# The large-$q$ Mathieu series near a barrier top: a wrong attempt and its repair

**The first attempt in these notes is wrong.** In it I treat the large-$q$ expansion as a series that converges to the eigenvalue, and I use it for a level just below the top of the barrier. Its coefficients are correct. The level, the degeneracy and the error bar that I draw from them are not.

## Model and conventions

I model the silyl torsion of disilane, H₃Si–SiH₃, as a rigid rotor in a threefold potential,

$$H=-F\frac{d^2}{d\phi^2}+\frac{V_3}{2}(1-\cos3\phi),\qquad \psi(\phi+2\pi)=\psi(\phi). \tag{1}$$

Energies are measured from the well bottom and quoted as wavenumbers. I assume $F$ = 3 cm⁻¹ and $V_3$ = 400 cm⁻¹, so every number below belongs to the model.

The substitution $3\phi=2x+\pi$ turns $H\psi=E\psi$ into Mathieu's equation,

$$y''+(a-2q\cos2x)\,y=0,\qquad q=\frac{V_3}{9F},\qquad E=\frac{9F}{4}(a+2q). \tag{2}$$

Here $q$ = 14.8. I write $\lambda=\sqrt q$. A barrier top lies at $x=0$ and a well bottom at $x=\pi/2$.

Floquet solutions obey $y(x+\pi)=e^{i\pi\nu}y(x)$, and I call their eigenvalues $\alpha_n(\nu)$, in ascending order from $n=0$. A full turn in $\phi$ is $3\pi$ in $x$, so the rotor allows $\nu=0$ and $\nu=\pm2/3$. The last two are complex conjugates and have the same energy. Each $n$ thus gives a *single level* and a *pair*.

The characteristic values $a_n$ and $b_n$ belong to the even and odd periodic solutions $\mathrm{ce}_n$ and $\mathrm{se}_n$. By Floquet theory, for $q>0$, $\alpha_n(\nu)$ runs through the band from $a_n$ to $b_{n+1}$. The single level $\alpha_n(0)$ is $a_n$ for even $n$ and $b_{n+1}$ for odd $n$. The other edge of the band is $\alpha_n(1)$, which is not a rotor state.

## The attempt (wrong)

I expand about the well bottom. With $s=\pi/2-x$, equation (2) reads

$$-\frac{d^2y}{ds^2}+4\lambda^2\sin^2\!s\;y=(a+2q)\,y. \tag{3}$$

Scaling $s=\xi/\sqrt{2\lambda}$ turns the operator on the left into

$$2\lambda\left(-\frac{d^2}{d\xi^2}+\xi^2\right)-\frac{\xi^4}{3}+\frac{\xi^6}{45\lambda}-\dots$$

The first part is an oscillator with eigenvalues $2\lambda w$, where $w=2n+1$. Ladder operators give

$$\langle n|\xi^4|n\rangle=\tfrac38(w^2+1),\qquad \langle n|\xi^6|n\rangle=\tfrac5{16}(w^3+5w),$$

$$\langle n+2|\xi^4|n\rangle=\tfrac12(2n+3)\sqrt{(n+1)(n+2)},$$

$$\langle n+4|\xi^4|n\rangle=\tfrac14\sqrt{(n+1)(n+2)(n+3)(n+4)}.$$

In first order the quartic term contributes $-(w^2+1)/8$. At order $1/\lambda$ I need the sextic term in first order and the quartic term in second order, with denominators $4\lambda(n-m)$. The four states $m=n\pm2,\,n\pm4$ give

$$\sum_{m\ne n}\frac{|\langle m|\xi^4|n\rangle|^2}{n-m}=-\frac{17w^3+67w}{32}.$$

The two contributions add to

$$\frac{w^3+5w}{144\lambda}-\frac{17w^3+67w}{1152\lambda}=-\frac{w^3+3w}{128\lambda}.$$

The series through this order is therefore

$$S_n=-2q+2w\sqrt q-\frac{w^2+1}{8}-\frac{w^3+3w}{128\sqrt q}. \tag{4}$$

It places $n=0,\dots,4$ below the barrier and $n=5$ above it. I want the level $n=4$. Multiplied by $9F/4$, the three terms after $-2q$ have magnitudes

$t_0$ = 467.7 cm⁻¹, $t_1$ = 69.2 cm⁻¹, $t_2$ = 10.4 cm⁻¹.

Their ratios are $t_1/t_0$ = 0.148 and $r=t_2/t_1$ = 0.150. This looks like a geometric series. I conclude that it converges to the eigenvalue, and I take the geometric tail as my uncertainty:

$$\left|E_4(\nu)-\frac{9F}{4}(S_4+2q)\right|\le\delta=\frac{t_2\,r}{1-r}\quad\text{for every }\nu.\qquad\textbf{(wrong)} \tag{5}$$

No term contains $\nu$, so I also conclude that the single level and the pair coincide.

**Wrong answer:** the $n=4$ level is threefold degenerate and lies at 388.1 ± 1.8 cm⁻¹.

## The symptom

Every order of the perturbation theory is built from oscillator functions on the whole $\xi$ axis, so no coefficient depends on $\nu$. If the series converged to the eigenvalue, the band would have zero width and $a_n$ would equal $b_{n+1}$. I can test that directly.

Take $u=\mathrm{ce}_n$ and $v=\mathrm{se}_{n+1}$. Equation (2) gives

$$(uv'-u'v)'=(a_n-b_{n+1})\,uv.$$

About $x=\pi/2$ both functions are even for even $n$ and odd for odd $n$, so $uv'-u'v$ vanishes there. At the barrier top, $u'(0)=0$ and $v(0)=0$. Integration gives

$$(b_{n+1}-a_n)\int_0^{\pi/2}uv\,dx=u(0)\,v'(0). \tag{6}$$

If $u(0)$ vanished, $u$ would have zero value and zero slope at one point and would vanish identically. The same argument applies to $v'(0)$. The right side is therefore nonzero, and **$a_n\ne b_{n+1}$ at every finite $q>0$**. My attempt has made two different numbers equal.

A small variational calculation shows that the error bar fails too. In the basis $1/\sqrt2,\cos2x,\cos4x,\cos6x,\cos8x$, the Mathieu operator is a tridiagonal matrix with diagonal $0,4,16,36,64$ and off-diagonal $\sqrt2\,q,q,q,q$. The even solutions of period $\pi$ have eigenvalues $a_0,a_2,a_4,\dots$, so by the min–max theorem the third eigenvalue of this matrix is an upper bound on $a_4$. It gives

$E_4(0)\le$ 371.3 cm⁻¹.

The lower end of my claimed interval, 386.3 cm⁻¹, lies above this upper bound.

## The faulty line

The fault is line (5). It takes an expansion for $q\to\infty$ at fixed $n$ and reads it as a convergent sum at fixed $q$. If the full series diverges, it has no sum to approach. If it converged, its one sum would miss at least one band edge by half the band width or more. In neither case does the size of the next terms bound the error for every $\nu$.

The small ratios that reassured me give no warning of the barrier top. From (4),

$$\frac{t_1}{t_0}=\frac{w^2+1}{16\lambda w},\qquad \frac{t_2}{t_1}=\frac{w(w^2+3)}{16\lambda(w^2+1)}.$$

For large $w$ both approach $w/(16\lambda)$. The harmonic level $2\lambda w$ reaches the barrier height $4\lambda^2$ at $w=2\lambda$, and there this ratio is still $1/8$.

Meanwhile the premise of an isolated well is lost. The turning point obeys $\sin^2 s_t=E/V_3$, so the classically forbidden fraction of a period is $1-2s_t/\pi$. With the energies from (4), this fraction is 0.77 for $n=0$ and 0.11 for $n=4$.

## The mended derivation

### What the series does establish

I fix $n$ and carry the perturbed oscillator function through order $\lambda^{-2}$. It is a polynomial times a Gaussian. I multiply it by a smooth cutoff that equals 1 near $s=0$ and vanishes near $s=\pm\pi/2$. Repeated from well to well with the phase $e^{i\pi\nu}$, it satisfies the Floquet condition for any $\nu$.

Inserted in (2) with $a=S_n$, this function leaves a residual of norm $O(\lambda^{-2})$ by Taylor's theorem. The cutoff adds an exponentially small part. For a self-adjoint operator, a normalised function with residual norm $\varepsilon$ implies an eigenvalue within $\varepsilon$, and the harmonic limit identifies it as the $n$th. Hence

$$\alpha_n(\nu)=S_n+O(1/q),\qquad q\to\infty,\quad n\text{ fixed}. \tag{7}$$

The same construction works at every order. Thus $a_n$ and $b_{n+1}$ share one asymptotic series, and their difference falls faster than any power of $1/q$. The constant in the remainder depends on $n$.

Differences of (4) give, in the same limit,

$$E_1-E_0=3\sqrt{FV_3}-\frac{9F}{4}-\frac{9F}{16\sqrt q}+O(F/q), \tag{8}$$

$$E_{n+1}-2E_n+E_{n-1}=-\frac{9F}{4}\left(1+\frac{3w}{16\sqrt q}\right)+O(F/q).$$

The anharmonicity tends to the constant $-9F/4$ as the barrier grows at fixed $n$.

### The width that the series omits

Equation (6) ties the band width to the wavefunction at the barrier top. Under the barrier I put $y=Ce^{-2\lambda(1-\cos s)}f(s)$ into (3), with $a+2q\simeq2\lambda w$. The terms in $\lambda^2$ cancel, and those in $\lambda$ require

$$2\sin s\;f'=(w-\cos s)\,f,\qquad f=\frac{\sin^n(s/2)}{\cos^{n+1}(s/2)}.$$

For small $s$ this solution is $C(s/2)^ne^{-\lambda s^2}$. The tail of the oscillator function, normalised in $s$, is

$$\left(\frac{2\lambda}{\pi}\right)^{1/4}\frac{(2\sqrt{2\lambda}\,s)^n}{\sqrt{2^n n!}}\,e^{-\lambda s^2}.$$

Matching the two gives $C^2=\sqrt{2\lambda/\pi}\,(16\lambda)^n/n!$. At the barrier top the solution has the value $y_b=\sqrt2\,Ce^{-2\lambda}$ and, to leading order, a slope of magnitude $2\lambda y_b$.

Near the top, $u$ and $v$ are the sum and the difference of the tails from the two adjacent wells. So $u(0)\simeq2y_b$ and $v'(0)\simeq4\lambda y_b$. The integral in (6) covers half a well and tends to $1/2$. Therefore $b_{n+1}-a_n\simeq16\lambda y_b^2$, or

$$b_{n+1}-a_n\simeq W_n=\frac{2^{4n+5}}{n!}\sqrt{\frac2\pi}\;\lambda^{n+3/2}e^{-4\lambda}, \tag{9}$$

again for $q\to\infty$ at fixed $n$. Every coefficient of the expansion of $W_n$ in powers of $1/\lambda$ is zero, which is why (4) cannot contain it.

Since $W_{n+1}/W_n=16\lambda/(n+1)$, the width grows quickly up the ladder. This gives me a check to make before using (4): I compare $W_n$ with the last term kept. In the model, $W_n$ is the smaller for $n=0,1,2$ and the larger for $n=3,4$. The level I wanted fails the check.

### Levels near the top

Here I keep the boundary condition and make no expansion in $q$. Inserting $y=\sum_k c_ke^{i(2k+\nu)x}$ in (2) gives

$$(2k+\nu)^2c_k+q\,(c_{k-1}+c_{k+1})=a\,c_k. \tag{10}$$

I diagonalise this symmetric matrix for $|k|\le15$ at $\nu=0$, $2/3$ and $1$. Extending it to $|k|\le20$ leaves the $n=4$ results unchanged in the digits shown.

## The size of the error

All entries are in cm⁻¹. The single level, the pair and the band width come from (10).

| $n$ | Series (4) | Single level | Pair | Series minus single | Band width | $(9F/4)W_n$ |
|---|---|---|---|---|---|---|
| 0 | 50.22 | 50.21 | 50.21 | 0.0064 | 2.52 × 10⁻⁴ | 2.68 × 10⁻⁴ |
| 1 | 146.95 | 146.85 | 146.84 | 0.10 | 0.0128 | 0.0165 |
| 2 | 235.95 | 235.13 | 235.33 | 0.83 | 0.279 | 0.508 |
| 3 | 316.56 | 315.24 | 312.77 | 1.3 | 3.21 | 10.4 |
| 4 | 388.11 | 370.42 | 382.15 | 17.7 | 18.1 | 161 |

At the bottom of the well, (8) gives a fundamental of 96.73 cm⁻¹, against 96.64 cm⁻¹ between the single levels.

At $n=4$ my wrong answer lies 17.7 cm⁻¹ above the single level and 6.0 cm⁻¹ above the pair. These errors are 9.7 and 3.3 times the uncertainty I claimed. The first is 32 percent of the spacing between the single levels $n=3$ and $n=4$.

The single level and the pair draw together as the barrier rises, yet both stay below the interval $\pm\delta$ that I claimed in (5). The figure shows their energies from (10), and that of the band edge $\nu=1$, minus the series (4) for $n=4$, with $V_3$ varied at fixed $F$ = 3 cm⁻¹. At the model's $V_3$ = 400 cm⁻¹, the band is 18.1 cm⁻¹ wide, against 3.6 cm⁻¹ for the whole claimed interval.

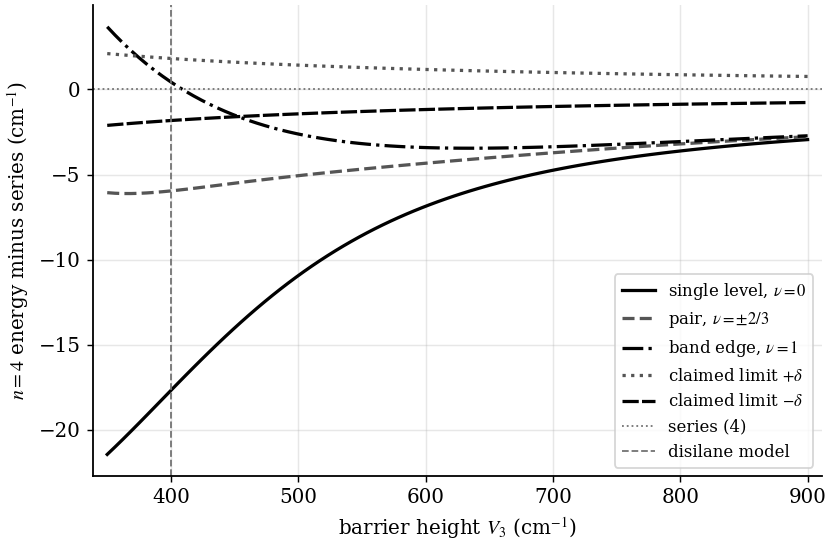

The level I called threefold degenerate is split by 11.7 cm⁻¹. Any one number misses one of its components by at least 5.9 cm⁻¹, which exceeds $\delta$, so further terms cannot rescue (5). Nor does (9) supply the width there: its ratio to the computed width is 1.06 at $n=0$ but 8.9 at $n=4$.

The slip can also hide behind one good number. For a model of the methyl torsion in ethane I assume $F$ = 10 cm⁻¹ and $V_3$ = 1000 cm⁻¹, so $q$ = 11.1. The series now puts $n=3$ below the barrier and $n=4$ above it. For $n=3$ the wrong recipe gives 890.2 ± 3.0 cm⁻¹. Equation (10) puts the single level at 891.8 cm⁻¹, inside that interval. It puts the pair at 866.6 cm⁻¹, outside the interval and 23.6 cm⁻¹ below the series value.